## Oxygen profile after two anneals: limits and scaling

A wafer fills the half-space $x\ge0$, with a fixed surface, uniform initial oxygen concentration $C_0$ and no precipitation. Anneal $i=1,2$ lasts $t_i$, has a concentration-independent diffusivity $D_i$ and holds the surface at the solubility $C_i<C_0$. Ramps are instantaneous, and $S_i=D_it_i$.

In the variable $S=\int D\,dt$, Fick's law reads $\partial_SC=\partial_x^2C$. A unit surface step at $S'$ contributes $\operatorname{erfc}[x/(2\sqrt{S-S'})]$. Superposing the steps at $0$ and $S_1$ gives

$$C=C_0-(C_0-C_1)\operatorname{erfc}\frac{x}{2\sqrt{S_1+S_2}}-(C_1-C_2)\operatorname{erfc}\frac{x}{2\sqrt{S_2}}.$$

### Dimensionless form

The $S_i$ are squared lengths, and concentrations enter through differences. Three groups therefore fix the depletion $u=(C_0-C)/(C_0-C_2)$:

$$\xi=\frac{x}{2\sqrt{S_2}},\qquad \epsilon=\frac{S_1}{S_2},\qquad a=\frac{C_0-C_1}{C_0-C_2},$$

$$u=\operatorname{erfc}\xi+a\left[\operatorname{erfc}\frac{\xi}{\sqrt{1+\epsilon}}-\operatorname{erfc}\xi\right].$$

The first term is the second anneal acting alone; the remainder, linear in $a$, is the memory of the first.

### Long second anneal

Taylor expansion for $\epsilon\ll1$ gives

$$u=\operatorname{erfc}\xi+\frac{a\epsilon\,\xi e^{-\xi^2}}{\sqrt\pi}\left[1+\frac{\epsilon}{4}(2\xi^2-3)+O(\epsilon^2)\right].$$

The leading memory term peaks at $x=\sqrt{2S_2}$, where it lowers $C$ by $(C_0-C_1)\epsilon/\sqrt{2\pi e}$.

The expansion also requires $\epsilon\xi^2\ll1$. For $\epsilon\to0$ at fixed $\epsilon\xi^2$, the asymptote $\operatorname{erfc}z\sim e^{-z^2}/(z\sqrt\pi)$ gives instead $u/\operatorname{erfc}\xi\to1+a(e^{\epsilon\xi^2}-1)$. Memory thus dominates the tail beyond

$$\xi_t\simeq\sqrt{\ln(1+1/a)/\epsilon}.$$

### Short second anneal

For $\epsilon\gg1$ at fixed $\xi$,

$$u=a+(1-a)\operatorname{erfc}\xi-\frac{2a\xi}{\sqrt{\pi\epsilon}}+O(\epsilon^{-3/2}).$$

A layer of width $2\sqrt{S_2}$ joins $C_2$ to $C_1$. At fixed $\eta=x/(2\sqrt{S_1})>0$, the first profile survives, slightly broadened:

$$u=a\operatorname{erfc}\eta+\frac{a\eta e^{-\eta^2}}{\sqrt\pi\,\epsilon}+O(\epsilon^{-2}).$$

### Crossovers in loss and flux

Since $\int_0^\infty\operatorname{erfc}z\,dz=1/\sqrt\pi$, the oxygen lost per unit area is

$$Q=Q_2\left[1+a\left(\sqrt{1+\epsilon}-1\right)\right],\qquad Q_2=2(C_0-C_2)\sqrt{S_2/\pi}.$$

The bracket is $1+a\epsilon/2+O(\epsilon^2)$ for small $\epsilon$ and $a\sqrt\epsilon+1-a+O(\epsilon^{-1/2})$ for large $\epsilon$. Memory supplies half the loss at

$$\epsilon_Q=\frac1{a^2}+\frac2a,$$

which scales as $a^{-2}$ for $a\ll1$ and as $2/a$ for $a\gg1$.

The outward surface flux is

$$D_2\,\partial_xC\big|_0=\frac{D_2(C_0-C_2)}{\sqrt{\pi S_2}}\left[1-a+\frac{a}{\sqrt{1+\epsilon}}\right].$$

It is positive for $a\le1$. For $a>1$, that is $C_2>C_1$, oxygen enters the wafer while $\epsilon$ exceeds

$$\epsilon_*=\frac1{(a-1)^2}+\frac2{a-1}.$$

Setting $\partial_\xi u=0$ then locates a buried concentration minimum:

$$\xi_m^2=\frac{1+\epsilon}{\epsilon}\ln\frac{(a-1)\sqrt{1+\epsilon}}{a}.$$

### Prebake and well drive-in

A model wafer receives an epitaxy prebake, without deposition, and then a drive-in. We assume $C_0=$ 8 × 10¹⁷ cm⁻³ and the diffusivities and solubilities below.

| Anneal | $t_i$ (s) | $D_i$ (cm²/s) | $C_i$ (cm⁻³) | $S_i$ (µm²) |
|---|---|---|---|---|
| Prebake | 300 | 2 × 10⁻¹⁰ | 10¹⁷ | 6 |
| Drive-in | 36000 | 10⁻¹⁰ | 4 × 10¹⁷ | 360 |

Here $a=$ 1.75, and $\epsilon$ falls as the drive-in proceeds. After 60 s the minimum lies at 0.964 µm. The flux turns outward at 135 s ($\epsilon_*=$ 4.44), and the loss crossover follows at 408 s ($\epsilon_Q=$ 1.47).

At the end $\epsilon=$ 0.0167 and $Q=$ 8.69 × 10¹⁴ cm⁻². To first order, the prebake lowers $C$ by at most 2.8 × 10¹⁵ cm⁻³, at a depth of 26.8 µm. The tail crossover lies at 198 µm, where $u$ is about 4 × 10⁻¹³.

The prebake itself removes $a\sqrt\epsilon\,Q_2$, or 22.6% of $Q_2$, yet raises the final loss by just 1.45%: the depletion it leaves reduces the net outflow during the drive-in.

A buried minimum appears once the surface is raised from $C_1$ to $C_2$, fills in by the time the flux reverses, and gives way to a monotonic profile that spreads far beyond the layer depleted by the prebake. The curves show $C$ against depth, on a logarithmic axis, for the model wafer with $a=$ 1.75 at the end of the prebake and after 60, 135, 408 and 36000 s of drive-in. The vertical line marks the minimum at 0.964 µm after 60 s.

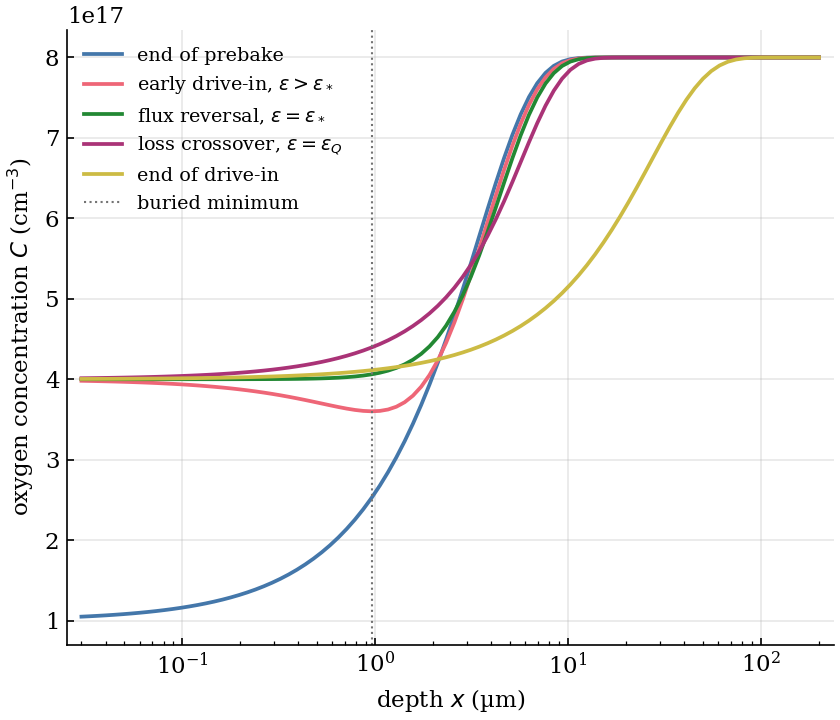

